# Logarithmic corrections in a uniaxial dipolar ferroelectric

In a bulk ferroelectric with one polar axis, dipolar forces lower the upper critical dimension from four to three. In three dimensions, with $t=|T-T_c|/T_c$, the leading behaviour for $t\to0$ is

$$\chi\propto t^{-1}|\ln t|^{1/3},\qquad C_{\rm sing}\propto|\ln t|^{1/3}.$$

Both laws hold on both sides of $T_c$. Two derivations follow: one eliminates fluctuations shell by shell, the other sums the leading logarithms of the perturbation series.

## Model and conventions

The polarisation $P$ points along $z$. The statistical weight is $e^{-H/k_BT}$ with

$$H=\frac12\int\!\frac{d^3q}{(2\pi)^3}\Big[a+cq^2+D\frac{q_z^2}{q^2}\Big]|P_{\mathbf q}|^2+\frac{b_0}{4}\int d^3x\,P^4 .$$

Here $b_0>0$, $c>0$ and $D=1/(\varepsilon_0\varepsilon_b)$, where $\varepsilon_b$ is the background permittivity from all other polarisation. The $D$ term is the electrostatic energy of the bound charge $-\partial_zP$.

The temperature enters through $a=\alpha(T-T_0)$. Everywhere else $T$ is set to $T_c$, and $w=k_BT_c$. Fluctuations shift the transition from $T_0$ to $T_c$; the distance from it is $\tau=\alpha(T-T_c)$.

The inverse susceptibility is $\kappa=\partial E/\partial P$ at zero macroscopic field $E$, so $\chi=1/(\varepsilon_0\kappa)$, without the background. The heat capacity $C=-T_c\,\partial^2f/\partial T^2$ is per volume, at $E=0$, and $f$ is the free energy density. Below $T_c$ the crystal is a single domain.

**Soft modes.** Let $p$ be the length of the wave vector perpendicular to $z$. The terms $cp^2$ and $Dq_z^2/p^2$ balance at $q_z\sim p^2\sqrt{c/D}$. For $p\le\Lambda\ll\sqrt{D/c}$ this gives $q_z\ll p$, so the bracket becomes

$$a+cp^2+Dq_z^2/p^2,\qquad p\le\Lambda,$$

with $q_z$ running over the whole line.

**Upper critical dimension.** In $d$ dimensions, stretch the $d-1$ perpendicular lengths by $s$. The balance above then stretches the $z$ length by $s^2$, and a volume by $s^{d+1}$. Keeping the $c$ term fixed requires $P\to s^{-(d-1)/2}P$. The quartic coefficient therefore scales as

$$s^{\,d+1-2(d-1)}=s^{\,3-d}.$$

It is marginal at $d=3$. There a $P^6$ coefficient scales as $s^{4-6}=s^{-2}$ and is irrelevant.

**Coupling.** Both routes lead to the dimensionless number

$$g_0=\frac{9b_0w}{8\pi\sqrt D\,c^{3/2}} .$$

The calculation takes $g_0$ small, while the product of $g_0$ and the logarithm $L$ defined below may have any size.

## Route 1: eliminating shells of fluctuations

**Free energy of a shell.** Remove the modes with perpendicular wave number between $p$ and $p-p\,dl$, where $p=\Lambda e^{-l}$. Let the remaining polarisation be uniform, with value $P$. The second derivative of the local energy $\tfrac12aP^2+\tfrac14bP^4$ is

$$y=a+3bP^2 .$$

To one-loop order the removed modes are Gaussian with stiffness $y+cp^2+Dq_z^2/p^2$. They add to the free energy density

$$df=\frac w2\,\frac{p^2dl}{2\pi}\int_{-\infty}^{\infty}\frac{dq_z}{2\pi}\ln\!\Big(y+cp^2+\frac{Dq_z^2}{p^2}\Big).$$

To do the $q_z$ integral, write $A=y+cp^2$ and $B=D/p^2$. The derivative of the integral with respect to $A$ is

$$\int_{-\infty}^{\infty}\frac{dq_z}{2\pi}\frac1{A+Bq_z^2}=\frac1{2\sqrt{AB}},$$

so the integral equals $\sqrt{A/B}$ plus a term independent of $A$. That term depends on neither $a$ nor $P$ and is left out. Hence

$$\frac{df}{dl}=\frac{wp^3}{4\pi\sqrt D}\sqrt{cp^2+y}.$$

**Expansion.** For $|y|\ll cp^2$,

$$\sqrt{cp^2+y}=\sqrt c\,p\Big(1+\frac{y}{2cp^2}-\frac{y^2}{8c^2p^4}+\dots\Big).$$

Let $b(l)$ be the running quartic coefficient and $g(l)=g_0b(l)/b_0$. The quadratic term contributes

$$-\frac{w}{32\pi\sqrt D\,c^{3/2}}\,y^2=-\frac{g}{36b}\big(a^2+6abP^2+9b^2P^4\big).$$

Comparison with $f+\tfrac12aP^2+\tfrac14bP^4$, including the linear term in $y$, gives

$$\frac{db}{dl}=-gb,\qquad \frac{da}{dl}=\frac23gcp^2-\frac13ga .$$

Terms in $P^6$ are dropped because they are irrelevant. At this order $c$ and $D$ stay fixed, since the one-loop correction to the quadratic part of $H$ does not depend on the wave vector.

**The critical trajectory.** The first term of $da/dl$ moves the transition. To first order in $g$, the trajectory that ends at the critical point is $a_c(l)=-\tfrac13gcp^2$. This follows because $dp^2/dl=-2p^2$. The deviation $\tau(l)=a(l)-a_c(l)$ obeys

$$\frac{d\tau}{dl}=-\frac13g\tau,\qquad \frac{dg}{dl}=-g^2 .$$

The solutions are

$$g(l)=\frac{g_0}{1+g_0l},\qquad b(l)=\frac{b_0}{1+g_0l},\qquad \tau(l)=\frac{\tau}{(1+g_0l)^{1/3}} .$$

**Where the flow stops.** The expansion in $y$ holds down to $cp^2\sim\kappa$. The elimination therefore ends at

$$l=L=\frac12\ln\frac{c\Lambda^2}{\kappa},\qquad X\equiv(1+g_0L)^{1/3}.$$

Changing the stopping point by a number of order one changes $X$ by a relative amount of order $g(L)$. This is beyond leading order.

**Susceptibility.** At the stopping point the energy is of Landau form, with coefficients $\tau/X$ and $b_0/X^3$. Above $T_c$ its curvature at $P=0$ is $\kappa=\tau/X$. Below $T_c$ the minimum lies at $P^2=|\tau|X^2/b_0$, where the curvature is $2|\tau|/X$. Thus

$$\chi_+=\frac{X}{\varepsilon_0\alpha T_c\,t},\qquad \chi_-=\frac{X}{2\varepsilon_0\alpha T_c\,t}.$$

**Heat capacity.** The term in $a^2$ of the shell contribution, with $a$ replaced by the deviation $\tau(l)$, accumulates during the flow. Since $g/b=g_0/b_0$ is constant,

$$f_{\rm fl}=-\frac{g_0\tau^2}{36b_0}\int_0^L\frac{dl}{(1+g_0l)^{2/3}}=-\frac{\tau^2}{12b_0}(X-1).$$

The shift $a_c$ also produces terms linear in $\tau$, which vanish in the second derivative, and changes the coefficient of $\tau^2$ at relative order $g$. Derivatives that act on $X$ bring a factor of order $g(L)$ and are of higher order too. With the mean-field jump

$$\Delta C_0=\frac{T_c\alpha^2}{2b_0}$$

the result above $T_c$ is

$$C_+=\frac{\Delta C_0}{3}(X-1).$$

Below $T_c$ the Landau minimum adds $-(\tau/X)^2/(4b_0/X^3)=-\tau^2X/(4b_0)$ to $f$, so

$$C_-=\frac{\Delta C_0}{3}(X-1)+\Delta C_0X .$$

**The limit.** Since $\kappa$ is proportional to $t/X$, $L=\tfrac12|\ln t|$ plus a constant and a term in $\ln X$. The last grows as $\ln|\ln t|$. Therefore

$$X\to\Big(\frac{g_0}{2}|\ln t|\Big)^{1/3},$$

which gives both laws. At equal $X$ the ratio $\chi_+/\chi_-$ is 2, and $C_-/C_+$ tends to 4 as $X$ grows.

## Route 2: summing the leading logarithms

This route leaves $H$ as it is. It expands in $b_0$ and keeps, at each order, the highest power of the logarithm.

**The elementary logarithm.** A line in a diagram carries $wG$ with $G=1/(\kappa+cp^2+Dq_z^2/p^2)$. Two lines at the same wave vector give the loop

$$B(\kappa)=\int\frac{d^3q}{(2\pi)^3}G^2 .$$

The $q_z$ integral is

$$\int_{-\infty}^{\infty}\frac{dq_z}{2\pi}\,G^2=\frac{p}{4\sqrt D(\kappa+cp^2)^{3/2}} .$$

With the measure $p\,dp/2\pi$ and $x=\Lambda\sqrt{c/\kappa}$, the rest is

$$B=\frac1{8\pi\sqrt D}\int_0^\Lambda\frac{p^2dp}{(\kappa+cp^2)^{3/2}}
=\frac{1}{8\pi\sqrt D\,c^{3/2}}\Big[\operatorname{arsinh}x-\frac{x}{\sqrt{1+x^2}}\Big].$$

For large $x$ the bracket tends to $\ln x+\ln2-1$. With $L=\ln x$, to leading order,

$$wB=\frac{g_0}{9b_0}L .$$

The coefficient of the logarithm can be checked without the soft-mode form. For the original denominator $\kappa+cq^2+Dq_z^2/q^2$, the quantity $-\partial B/\partial\ln\kappa=2\kappa\int G^3$ should approach $1/(16\pi\sqrt D\,c^{3/2})$. At $\sqrt{D/\kappa}=30$ numerical integration gives 0.9994 times this value.

**Which diagrams count.** The highest power of $L$ comes from loops with widely separated wave numbers. Consider the loop with the smallest one. Its lines join blocks whose internal wave numbers are much larger.

Each block has an even number of legs. A block with two loop lines and no external attachment is a self-energy. Its constant part is contained in $\kappa$ and in $T_c$; its wave-vector dependence is dropped as a premise. Every other block on the loop then needs an external attachment: two external legs, or one insertion of $\tfrac12P^2$.

For the three quantities below this leaves at most two blocks, joined by two lines. If there is one block, the loop has one line, and $\int G$ is dominated by large wave numbers. Its logarithmic part carries a factor $\kappa$, because $\partial(\int G)/\partial\kappa=-B$. The two legs joined by this line give the block a factor of order $1/(cp^2)$ at its much larger wave numbers $p$, so the logarithm enters with the small factor $\kappa/(cp^2)$ and is dropped. The slowest loop is thus a pair of lines between two blocks. At $p=\Lambda e^{-l}$ each block equals the full sum of diagrams cut off at $l$.

**Four-leg vertex.** Let $\Gamma(L)$ replace $b_0$ in the sum of all such diagrams. Four external legs split into two pairs in three ways. The vertex with labelled legs is $6b$ and a pair of equal lines has weight $\tfrac12$, so each way contributes

$$-\tfrac12(6b)^2wB=-18b^2wB$$

to $6b$, or $-3b^2wB$ to $b$. Putting full blocks at both ends gives

$$\Gamma(L)=b_0-\frac{g_0}{b_0}\int_0^L\Gamma(l)^2dl,\qquad \Gamma=\frac{b_0}{1+g_0L}.$$

**Temperature vertex.** A change of $a$ inserts $\tfrac12P^2$. Let $V=\partial\kappa/\partial\tau$ above $T_c$. The slowest pair joins a block with the insertion to a block with the two external legs. There is one such arrangement, with a third of the previous weight:

$$V(L)=1-\frac{g_0}{3b_0}\int_0^L\Gamma(l)V(l)\,dl,\qquad V=(1+g_0L)^{-1/3}=\frac1X .$$

The second-order term confirms the counting. Two loops in a chain give $(g_0L/3)^2=g_0^2L^2/9$. The diagram with a nested loop, which arises from two of the three pairings of the legs of the four-leg block, gives $2\cdot\tfrac13\cdot\tfrac13\cdot\tfrac12g_0^2L^2=g_0^2L^2/9$. The sum $\tfrac29g_0^2L^2$ is the second-order term of $(1+g_0L)^{-1/3}$.

**Susceptibility above $T_c$.** Integrating $d\tau=X\,d\kappa$ from the critical point, where $\kappa=0$, and then by parts gives

$$\tau=\int_0^\kappa X(\kappa')\,d\kappa'=\kappa X\Big[1+\frac{g(L)}6+O(g^2)\Big],\qquad g(L)=\frac{g_0}{1+g_0L}.$$

The bracket follows from $\kappa\,dX/d\kappa=-gX/6$. To leading order $\kappa=\tau/X$, as in route 1.

**Heat capacity above $T_c$.** The second derivative of $f$ with respect to $\tau$ is the correlation of two insertions:

$$\frac{\partial^2f}{\partial\tau^2}=-\frac1{4w}\int d^3x\,\langle P^2(\mathbf x)P^2(0)\rangle_c .$$

Without interaction the two ways of pairing the fields give $-\tfrac12wB$. In the full sum the slowest pair joins two blocks with one insertion each, so

$$\frac{\partial^2f}{\partial\tau^2}=-\frac{g_0}{18b_0}\int_0^LV(l)^2dl=-\frac{X-1}{6b_0}.$$

Multiplication by $-T_c\alpha^2$ yields $C_+=\tfrac13\Delta C_0(X-1)$.

**Below $T_c$.** A uniform $P$ acts on the lines as further insertions. In the expansion of the free energy in $\tau$ and $P^2$, the terms of second order carry the leading logarithms; further insertions make the loop converge at small $l$-independent multiples of the scale $\sqrt{\kappa/c}$. With that scale as lower cutoff,

$$f=-\frac{X-1}{12b_0}\tau^2+\frac{\tau}{2X}P^2+\frac{b_0}{4X^3}P^4 .$$

For $\tau<0$ the minimum is at $P^2=|\tau|X^2/b_0$. The curvature there is $2|\tau|/X$, and

$$f_{\min}=-\tau^2\Big[\frac{X-1}{12b_0}+\frac{X}{4b_0}\Big].$$

These reproduce $\chi_-$ and $C_-$. The relation between $L$ and $|\ln t|$ follows from $\kappa\propto t/X$, and with it both logarithmic laws.

## What each route assumes

**Both routes** assume:

- a three-dimensional bulk crystal with one polar axis, without defects or coupling to strain;
- a continuous transition, with $b_0>0$;
- a small coupling $g_0$;
- the window $\kappa\ll c\Lambda^2$ with $\Lambda\ll\sqrt{D/c}$.

**Route 1** assumes that the slow polarisation can be treated as uniform within each shell, and that the local energy can be cut after $P^4$. It uses one-loop flow equations. Suppose higher loops add terms of relative order $g$:

$$\frac{dg}{dl}=-g^2+k_1g^3,\qquad \frac{d\ln\tau}{dl}=-\frac g3+k_2g^2 .$$

Then $d(1/g)/dl=1-k_1g$, so $1/g=l-k_1\ln l$ plus a bounded term at large $l$. The integral of $g$ is $\ln l$ plus a bounded term, and the integral of $g^2$ is bounded. Such terms change amplitudes and leave the power $1/3$ in place. A term of order $g^2$ in $d\ln c/dl$ likewise changes $c$ by a bounded factor.

**Route 2** assumes that widely separated wave numbers supply the highest power of $L$ at each order, and that these terms may be summed although lower powers are dropped. It also drops the wave-vector dependence of the self-energy. Below $T_c$ it cuts the free energy of a uniform $P$ after the terms of second order in $\tau$ and $P^2$.

## Numbers for a model crystal

Take a model uniaxial ferroelectric with these assumed parameters: $T_c=450$ K, Curie constant $1/(\varepsilon_0\alpha)=3 \times 10^{4}$ K, $b_0=5 \times 10^{10}$ J m⁵/C⁴, $c=3 \times 10^{-10}$ J m³/C², $\varepsilon_b=10$ and $\Lambda=1$ nm⁻¹. They give $g_0=0.201$, $\Lambda\sqrt{c/D}=0.163$ and $\Delta C_0=63.8$ kJ/(m³ K).

Above $T_c$, $\kappa$ follows from $\kappa X(\kappa)=\alpha(T-T_c)$. The factor $X$ is the ratio of $\chi$ to the Curie–Weiss value at the same $T-T_c$.

| $T-T_c$ (K) | $L$ | $X$ | $\chi_+$ | $C_+$ (kJ/(m³ K)) |
|---|---|---|---|---|
| 1 | 2.25 | 1.13 | 3.40 × 10⁴ | 2.82 |
| 0.1 | 3.43 | 1.19 | 3.57 × 10⁵ | 4.07 |
| 0.01 | 4.60 | 1.24 | 3.73 × 10⁶ | 5.20 |
| 0.001 | 5.77 | 1.29 | 3.88 × 10⁷ | 6.23 |

The logarithm also shifts the local slope of a double-logarithmic plot. From $\kappa X=\tau$ and $\kappa\,dX/d\kappa=-gX/6$,

$$-\frac{d\ln\chi_+}{d\ln t}=\frac1{1-g/6}=1+\frac{g(L)}6+O(g^2).$$

To first order in $g$ this slope is 1.023 at 1 K and 1.016 at 0.001 K above $T_c$. It tends to 1 as $t\to0$, because $g(L)\to0$.

The limiting form $(g_0|\ln t|/2)^{1/3}$ stays below the full factor $X$ from 1 K down to 0.001 K above $T_c$, though the gap narrows towards $T_c$. Both are plotted against $T-T_c$ for the model crystal, with all its parameters held fixed; the horizontal line marks the Curie–Weiss value $X=1$. Far from $T_c$ the limiting form even falls below this line, while the full $X$ stays above it.

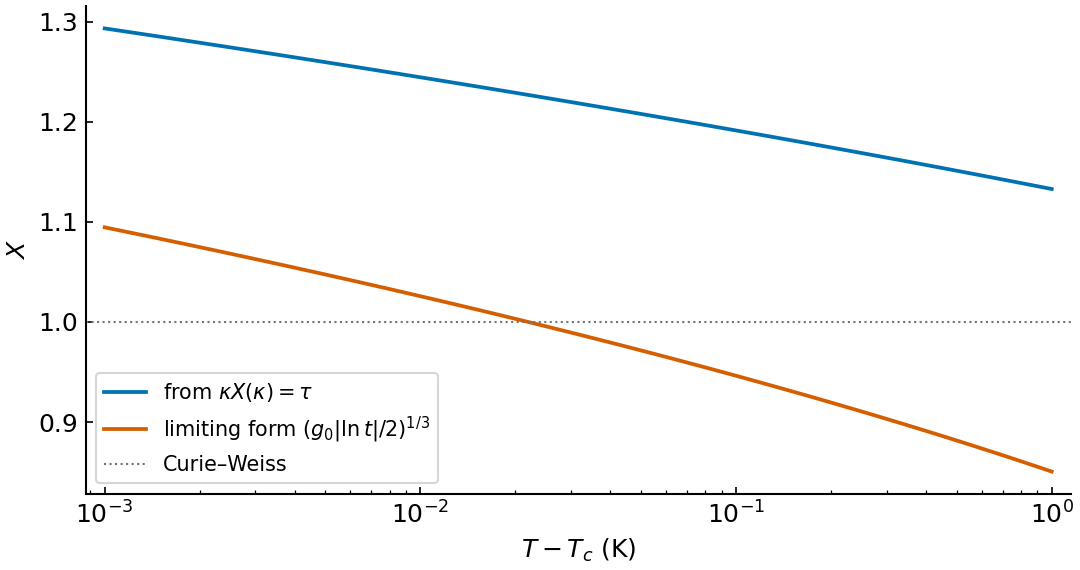

